# Critical-energy-density dose for amorphisation

**Result.** A crystal turns amorphous where the deposited damage energy per volume reaches $e_c$. With no annealing, the threshold dose at depth $x$ is

$$\Phi_c(x)=\frac{e_c}{F_D(x)},$$

where $F_D(x)$ is the mean damage energy per ion and per unit depth. For an $e_c$ that does not depend on depth, the lowest threshold lies at the peak of $F_D$.

## 1. Quantities and conventions

- $x\ge 0$: depth below the surface, along the inward normal. $\boldsymbol\rho=(y,z)$: position parallel to the surface.
- $\Phi$: dose, the number of implanted ions per unit area of the surface. $J=d\Phi/dt$: ion flux on the same area.
- Damage energy: the part of the ion energy that ends in atomic motion and displacements, after the electronic losses of the ion and of all recoils are subtracted.
- $g(x,\boldsymbol\rho)\ge 0$: mean damage energy per volume left by one ion, at depth $x$ and lateral distance vector $\boldsymbol\rho$ from its impact point.
- Depth profile and total damage energy per ion:

$$F_D(x)=\int g(x,\boldsymbol\rho)\,d^2\rho,\qquad E_D=\int_0^\infty F_D(x)\,dx .$$

- $e$: damage energy per volume summed over all ions.
- $\Phi_c(x)$: smallest dose at which the material at depth $x$ is amorphous.

Units: $F_D$ is an energy per length and $\Phi$ an inverse area, so $\Phi F_D$ is an energy per volume, as $e_c$ is.

If the beam is tilted by $\theta$ from the normal and its fluence $\Phi_b$ is counted on a plane perpendicular to the beam, the same ions spread over a surface area larger by $1/\cos\theta$. Then $\Phi=\Phi_b\cos\theta$, and $F_D$ is the profile that belongs to this tilt.

## 2. Premises

**P1. Uniform irradiation.** Impact points are independent and uniformly distributed over an area much wider than the lateral extent of $g$.

**P2. Fixed response.** Every ion has the same mean response $g$, whatever dose came before. The surface stays in place.

**P3. No annealing.** Damage energy, once deposited, counts in full towards amorphisation at all later times.

**P4. Threshold.** Material at depth $x$ becomes amorphous when the laterally averaged $e(x)$ reaches $e_c>0$, and stays amorphous. The value $e_c$ depends neither on depth nor on flux.

**P5. Profile.** $F_D$ is continuous, not identically zero, and tends to zero at large depth.

## 3. From single ions to an energy density

Let $N$ ions strike an area $A$, ion $i$ at $\boldsymbol\rho_i$. By P3 the contributions add:

$$e(x,\boldsymbol\rho)=\sum_{i=1}^{N} g_i(x,\boldsymbol\rho-\boldsymbol\rho_i).$$

Here $g_i$ is the deposit of ion $i$. Its mean is $g$ by P2.

Average over the deposits and over the impact points. By P1 each impact point has probability density $1/A$, and all $N$ terms have the same mean:

$$\langle e(x,\boldsymbol\rho)\rangle=\frac{N}{A}\int_A g(x,\boldsymbol\rho-\boldsymbol\rho')\,d^2\rho'.$$

Substitute $\boldsymbol\rho''=\boldsymbol\rho-\boldsymbol\rho'$. The Jacobian has modulus 1. Let $A$ grow at fixed $N/A=\Phi$, with $\boldsymbol\rho$ far from the rim. The integral then covers the whole lateral plane and equals $F_D(x)$:

$$\boxed{\,e(x)\equiv\langle e(x,\boldsymbol\rho)\rangle=\Phi F_D(x)\,}$$

The lateral position has dropped out.

**Check by energy balance.** A slab of area $A$ between $x$ and $x+dx$ receives the energy $N F_D(x)\,dx$. Its volume is $A\,dx$. The quotient is $\Phi F_D(x)$ again.

## 4. Local threshold dose

By P4 the material at $x$ is amorphous if and only if

$$\Phi F_D(x)\ge e_c .$$

Where $F_D(x)>0$, the left side rises linearly with $\Phi$ from zero. The condition is therefore first met at equality:

$$\boxed{\,\Phi_c(x)=\frac{e_c}{F_D(x)}\,}$$

Where $F_D(x)=0$, the left side stays zero and no finite dose suffices.

**Damage present beforehand.** If earlier implants have left $e_0(x)<e_c$, the sum $e_0+\Phi F_D$ has to reach $e_c$. The further dose needed is $(e_c-e_0)/F_D$. Its minimum need not lie at the peak of $F_D$, since the numerator now depends on depth. Below, $e_0=0$.

## 5. Where the threshold is lowest

By P5, $F_D$ attains a maximum $F_{\max}>0$ at some depth $x_p$. For every depth with $F_D(x)>0$,

$$F_D(x)\le F_{\max}\quad\Rightarrow\quad \Phi_c(x)\ge\frac{e_c}{F_{\max}}\equiv\Phi_{\min}.$$

Equality holds if and only if $F_D(x)=F_{\max}$. So the first amorphous material forms at the peak of the damage-energy profile, at the dose $\Phi_{\min}$.

**Second derivative.** If $F_D$ is twice differentiable and $x_p>0$, then

$$\Phi_c'=-\frac{e_cF_D'}{F_D^2},\qquad \Phi_c''=-\frac{e_cF_D''}{F_D^2}+\frac{2e_cF_D'^2}{F_D^3}.$$

At the peak $F_D'=0$, which leaves $\Phi_c''(x_p)=-e_cF_D''(x_p)/F_{\max}^2$. A negative curvature of $F_D$ gives a positive curvature of $\Phi_c$: a peak in one is a valley in the other.

## 6. Growth of the amorphous layer

At dose $\Phi$ the amorphous region is the set of depths with $F_D(x)\ge e_c/\Phi$. The right side falls as $\Phi$ rises, so the region at a lower dose is contained in the region at a higher dose.

**Edge motion.** At an edge $x_e$ inside the solid, $\Phi F_D(x_e)=e_c$. Differentiate with respect to $\Phi$:

$$F_D(x_e)+\Phi F_D'(x_e)\frac{dx_e}{d\Phi}=0
\quad\Rightarrow\quad
\frac{dx_e}{d\Phi}=-\frac{F_D(x_e)}{\Phi F_D'(x_e)} .$$

This requires $F_D'(x_e)\ne0$. On the deep side of a single peak $F_D'<0$, and the edge moves deeper. On the shallow side $F_D'>0$, and the edge moves towards the surface.

**Energy bound on the thickness.** Let $d$ be the total thickness of the amorphous region. There $\Phi F_D\ge e_c$. Integrate over the region, then extend the integral to all depths, which cannot lower it because $F_D\ge0$:

$$e_c\,d\le\Phi\int_{\rm region}F_D\,dx\le\Phi E_D
\quad\Rightarrow\quad d\le\frac{\Phi E_D}{e_c}.$$

The bound needs no knowledge of the shape of $F_D$.

## 7. A criterion for leaving out annealing

Replace P3 by a first-order loss with lifetime $\tau$. At constant flux, the retained energy density $e_r$ obeys

$$\frac{de_r}{dt}=JF_D-\frac{e_r}{\tau},\qquad e_r(0)=0 .$$

Multiply by $e^{t/\tau}$, so that the left side and the loss term combine into one derivative:

$$\frac{d}{dt}\!\left(e_re^{t/\tau}\right)=JF_De^{t/\tau}
\quad\Rightarrow\quad
e_r(t)=J\tau F_D\left(1-e^{-t/\tau}\right).$$

The retained density saturates at $J\tau F_D$. Define

$$u=\frac{e_c}{J\tau F_D}=\frac{\Phi_c}{J\tau},$$

the time needed without annealing, $\Phi_c/J$, divided by the lifetime. The threshold is reached in finite time if and only if $u<1$. Setting $e_r=e_c$ gives $1-e^{-t/\tau}=u$, hence $t=-\tau\ln(1-u)$. With $\Phi=Jt$, the threshold with annealing is

$$\Phi_c^{(\tau)}=-J\tau\ln(1-u)=\Phi_c\,\frac{-\ln(1-u)}{u}.$$

Expand the logarithm for $0<u<1$:

$$\frac{-\ln(1-u)}{u}-1=\frac u2+\frac{u^2}{3}+\frac{u^3}{4}+\dots
\le\frac u2\left(1+u+u^2+\dots\right)=\frac{u}{2(1-u)} .$$

All terms are positive, so annealing raises the threshold. The relative increase is at most $u/[2(1-u)]$ and vanishes as $u\to0$. This recovers the result of section 4.

Temperature enters through the lifetime. For an activated loss with attempt rate $\nu$ and barrier $E_a$,

$$\tau=\frac1\nu\exp\!\left(\frac{E_a}{k_BT}\right).$$

Cooling lengthens $\tau$ and lowers $u$ at fixed flux.

## 8. Spread about the lateral mean

P4 uses the lateral average of $e$. The spread at a single point follows if every ion deposits the same track $g$.

Divide the surface into small cells of area $\Delta A$. For independent uniform impacts on a large area, the ion counts in disjoint cells are independent Poisson variables, each with mean and variance $\Phi\Delta A$. A cell at distance vector $\boldsymbol\rho$ contributes its count times $g(x,\boldsymbol\rho)$. Variances of independent terms add:

$$\operatorname{Var}e=\sum_{\rm cells}g^2\,\Phi\Delta A\;\longrightarrow\;\Phi\int g^2\,d^2\rho .$$

Take a Gaussian track of lateral standard deviation $s$ along each axis:

$$g=\frac{F_D}{2\pi s^2}\,e^{-\rho^2/2s^2}.$$

Then

$$\operatorname{Var}e=\frac{\Phi F_D^2}{4\pi^2s^4}\int_0^\infty2\pi\rho\,e^{-\rho^2/s^2}d\rho
=\frac{\Phi F_D^2}{4\pi^2s^4}\,\pi s^2=\frac{\Phi F_D^2}{4\pi s^2}.$$

Divide by the squared mean $(\Phi F_D)^2$ and take the root. The relative standard deviation is

$$\delta=\frac{1}{\sqrt{4\pi s^2\Phi}} .$$

It falls as more tracks overlap.

## 9. Gaussian depth profile

Take

$$F_D(x)=F_{\max}\exp\!\left[-\frac{(x-x_p)^2}{2\sigma^2}\right],\qquad x\ge0,\quad x_p>0 .$$

**Normalisation.** The integral over the solid must equal $E_D$. With $v=(x-x_p)/(\sqrt2\,\sigma)$,

$$E_D=F_{\max}\sqrt2\,\sigma\int_{-x_p/(\sqrt2\sigma)}^{\infty}e^{-v^2}dv
=F_{\max}\sqrt{2\pi}\,\sigma\,C,$$

$$C=\frac12\left[1+\operatorname{erf}\!\left(\frac{x_p}{\sqrt2\,\sigma}\right)\right].$$

The factor $C$ accounts for the part of the Gaussian cut off by the surface.

**Lowest threshold.** Insert $F_{\max}=E_D/(\sqrt{2\pi}\,\sigma C)$ into $\Phi_{\min}=e_c/F_{\max}$:

$$\boxed{\,\Phi_{\min}=\frac{\sqrt{2\pi}\,\sigma\,C\,e_c}{E_D}\,}$$

**Threshold at any depth.**

$$\Phi_c(x)=\Phi_{\min}\exp\!\left[\frac{(x-x_p)^2}{2\sigma^2}\right].$$

**Edges.** For $\Phi\ge\Phi_{\min}$, set $\Phi_c(x)=\Phi$, take the logarithm and solve for $x$:

$$x_\pm=x_p\pm\sigma\sqrt{2\ln(\Phi/\Phi_{\min})} .$$

**Surface.** The shallow edge reaches $x=0$ at

$$\Phi_s=\Phi_c(0)=\Phi_{\min}\exp\!\left(\frac{x_p^2}{2\sigma^2}\right).$$

For $\Phi_{\min}<\Phi<\Phi_s$ the layer is buried and has thickness $x_+-x_-$. For $\Phi\ge\Phi_s$ it extends from the surface to $x_+$.

**Deep-edge motion.** Here $F_D'/F_D=-(x-x_p)/\sigma^2$. Section 6 then gives

$$\frac{dx_+}{d\Phi}=\frac{\sigma^2}{\Phi\,(x_+-x_p)} .$$

As $\Phi$ and $x_+$ both grow, equal further doses move the deep edge by ever smaller steps.

## 10. Numerical illustration: As into a model Si crystal

**Conditions.** As ions of 100 keV enter a model Si crystal held at 80 K. The flux is 10¹² cm$^{-2}$ s$^{-1}$ and the final dose 10¹⁴ cm$^{-2}$.

**Assumed model parameters.** The results below belong to this model.

| Assumed quantity | Value |
|---|---|
| damage-energy fraction $\eta=E_D/E$, with $E$ the ion energy | 0.7 |
| peak depth $x_p$ | 45 nm |
| depth spread $\sigma$ | 25 nm |
| lateral spread $s$ | 15 nm |
| critical energy density $e_c$ | 500 eV nm$^{-3}$ |
| attempt rate $\nu$ | 10¹³ s$^{-1}$ |
| annealing barrier $E_a$ | 0.5 eV |

**Peak damage energy.** Each ion leaves $E_D=\eta E=$ 70 keV. The surface factor is $C=$ 0.964. Hence

$F_{\max}=E_D/(\sqrt{2\pi}\,\sigma C)=$ 1160 eV nm$^{-1}$.

**Lowest threshold.** Division of $e_c$ by $F_{\max}$ gives

$\Phi_{\min}=$ **4.32 × 10¹³ cm$^{-2}$**, at the depth $x_p=$ 45 nm.

**Surface threshold.** $\Phi_s=$ 2.18 × 10¹⁴ cm$^{-2}$. The final dose lies between $\Phi_{\min}$ and $\Phi_s$, so the amorphous layer is buried.

**Layer at the final dose.** The edges are $x_-=$ 12.6 nm and $x_+=$ 77.4 nm, and the thickness is 64.8 nm. The energy bound of section 6 is $\Phi E_D/e_c=$ 140 nm, and the thickness respects it.

The threshold dose $\Phi_c(x)$ is plotted on a logarithmic scale against depth, with $E_D=$ 70 keV, $e_c=$ 500 eV nm$^{-3}$, $x_p=$ 45 nm and $\sigma=$ 25 nm held fixed. It is lowest at $x_p$ and lies below the final dose only between the edges $x_-$ and $x_+$, which bound the buried amorphous layer.

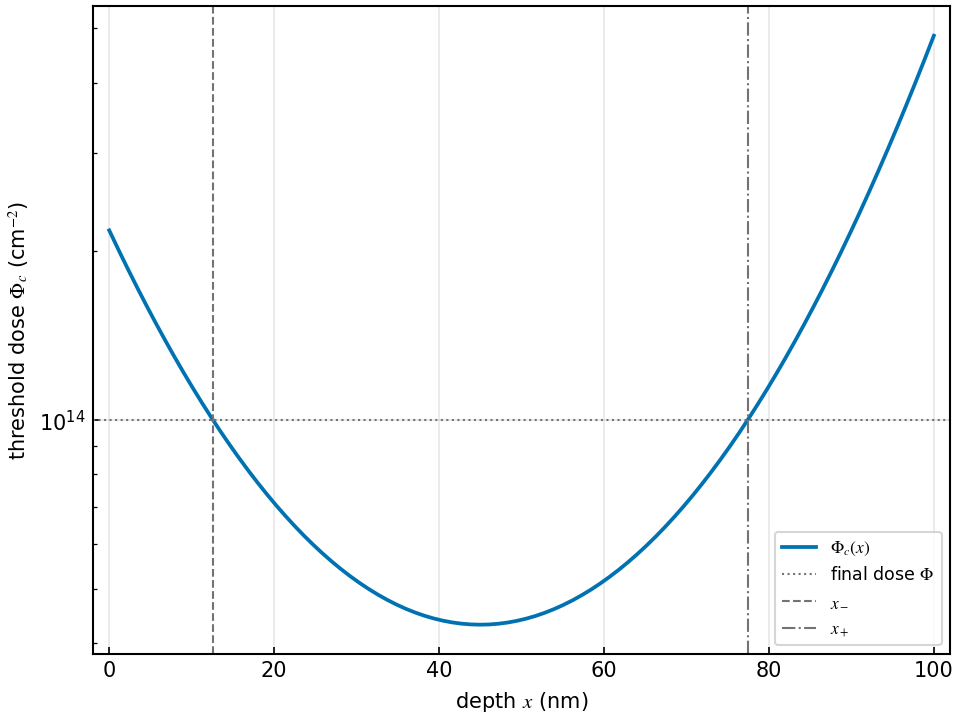

**Annealing.** At 80 K the assumed barrier gives $\tau=$ 3.15 × 10¹⁸ s, while the implant lasts $\Phi/J=$ 100 s. At every depth that is amorphous by the end, $\Phi_c\le\Phi$, so $u\le\Phi/(J\tau)=$ 3.17 × 10⁻¹⁷. The relative rise of the threshold is at most 1.59 × 10⁻¹⁷. Within the model, P3 is justified to that accuracy.

**Lateral spread.** At the peak depth and the dose $\Phi_{\min}$, identical Gaussian tracks give $\delta=$ 2.86 %. This is the relative standard deviation of the local energy density about the mean used in P4.

**Final result of the model:** amorphisation starts at a depth of 45 nm once the dose reaches 4.32 × 10¹³ cm$^{-2}$.